**Question: response of a resistive heater to a changed condition**

A model metal heater lies above a silicon nitride guide. Its temperature is uniform and exceeds the fixed ambient temperature by θ. Its resistance is R = R₀(1 + αθ), with α > 0 and R₀ the resistance at ambient temperature. The heat flow to the surroundings is θ/Rth, and the heat capacity C is constant. The sources are ideal and the leads have no resistance.

Assumed values are R₀ = 500 Ω, α = 0.003 K⁻¹ and Rth = 2000 K/W. The heater carries I = 10 mA. A second, identical heater is driven by a voltage source set to the same operating point. Predict the sign and size of the change in steady θ when, with all other parameters fixed:

(a) the drive, I or V, is multiplied by 1.1;
(b) Rth is multiplied by 1.5;
(c) R₀ is multiplied by 0.8;
(d) Rth is multiplied by 4.

**Solution**

**1. The result to be used**

Let u = αθ, τ = RthC, x = αRthR₀I² and y = αRthV²/R₀. The energy balance, heating minus heat loss, becomes

current drive: τ du/dt = x(1 + u) − u
voltage drive: τ du/dt = y/(1 + u) − u

Current drive. For x < 1 the steady state is u = x/(1 − x), that is

θ = RthI²R₀/(1 − αRthI²R₀).

A small deviation from it decays at the rate (1 − x)/τ, so the state is stable. As x approaches 1 from below, θ diverges. The limiting current is

I_c = 1/√(αRthR₀).

For x ≥ 1 the right-hand side is x + (x − 1)u, which is at least x for every u ≥ 0. The temperature then rises without bound: this is runaway.

Voltage drive. The steady state obeys u(1 + u) = y, whose non-negative root is

u = [√(1 + 4y) − 1]/2.

It is finite at every voltage. A small deviation decays at the rate (1 + 2u)/[(1 + u)τ], so the state is stable at every voltage.

**2. Two rules for the size**

Current rule. If x is multiplied by g and gx < 1, then θ is multiplied by g(1 − x)/(1 − gx). This factor is larger than g for g > 1 and smaller than g for 0 < g < 1. Feedback amplifies the change.

Voltage rule. If y is multiplied by g > 1, then θ is multiplied by some r > 1 with r(1 + ru) = g(1 + u). The left side is larger than r(1 + u) and smaller than r²(1 + u). Hence √g < r < g. Feedback weakens the change.

**3. Starting point**

x = 0.300, so θ = 143 K. The equivalent voltage is V = IR₀(1 + u) = 7.14 V, which gives y = 0.612. The limiting current is I_c = 18.3 mA.

The plot below shows the steady θ when x (current drive) or y (voltage drive) is multiplied by g from this starting point, with α fixed at 0.003 K⁻¹. The curves cross at g = 1. Beyond it the current-driven heater warms ever more steeply, while the voltage-driven curve flattens.

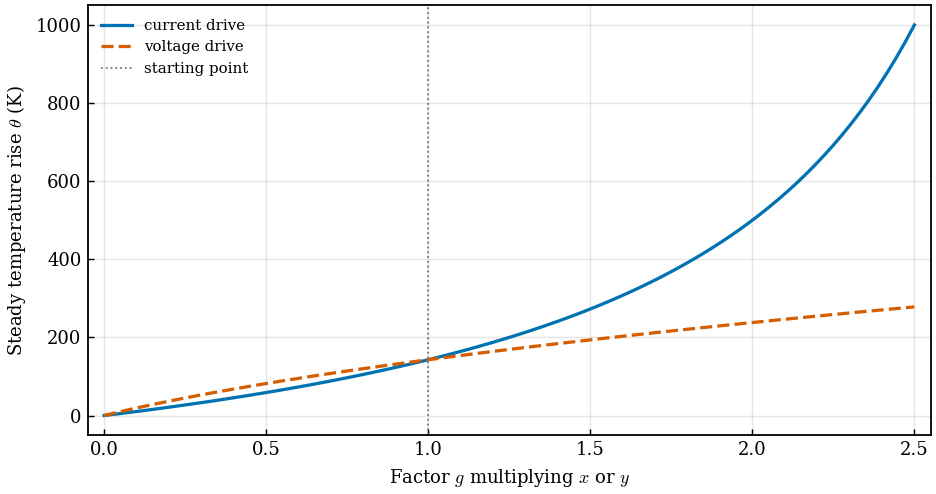

**4. The changes**

**(a) Stronger drive**

Reasoning: x and y both contain the square of the drive, so g = 1.21. Both heaters get hotter. The factor exceeds 1.21 at fixed current and lies between 1.1 and 1.21 at fixed voltage.

Calculation: current drive gives θ = 190 K, a factor of 1.33. Voltage drive gives θ = 165 K, a factor of 1.16.

**(b) Poorer heat removal**

Reasoning: x and y are both proportional to Rth, so g = 1.5. Both heaters get hotter. The factor exceeds 1.5 at fixed current and lies between 1.22 and 1.5 at fixed voltage.

Calculation: current drive gives θ = 273 K, a factor of 1.91. Voltage drive gives θ = 194 K, a factor of 1.36.

**(c) Lower resistance**

Reasoning: x is proportional to R₀, but y is proportional to 1/R₀. The signs are therefore opposite. At fixed current the heater cools, by a factor below 0.8. At fixed voltage it gets hotter, by a factor between 1.12 and 1.25.

Calculation: current drive gives θ = 105 K, a factor of 0.737. Voltage drive gives θ = 169 K, a factor of 1.18.

**(d) Much poorer heat removal**

Reasoning: I_c is proportional to 1/√Rth, so it falls to 9.13 mA, below the applied current. The current-driven heater has no steady state. The voltage-driven heater still has one, hotter by a factor between 2 and 4.

Calculation: now x = 1.20. The steady-state formula would return a negative θ, which is not a state reached by heating from ambient. Switched on at ambient temperature, the current-driven heater follows

θ(t) = [x/(α(x − 1))] [exp((x − 1)t/τ) − 1],

with τ formed from the new Rth. At t = τ the rise is 443 K and still growing. Voltage drive settles at θ = 381 K, a factor of 2.67.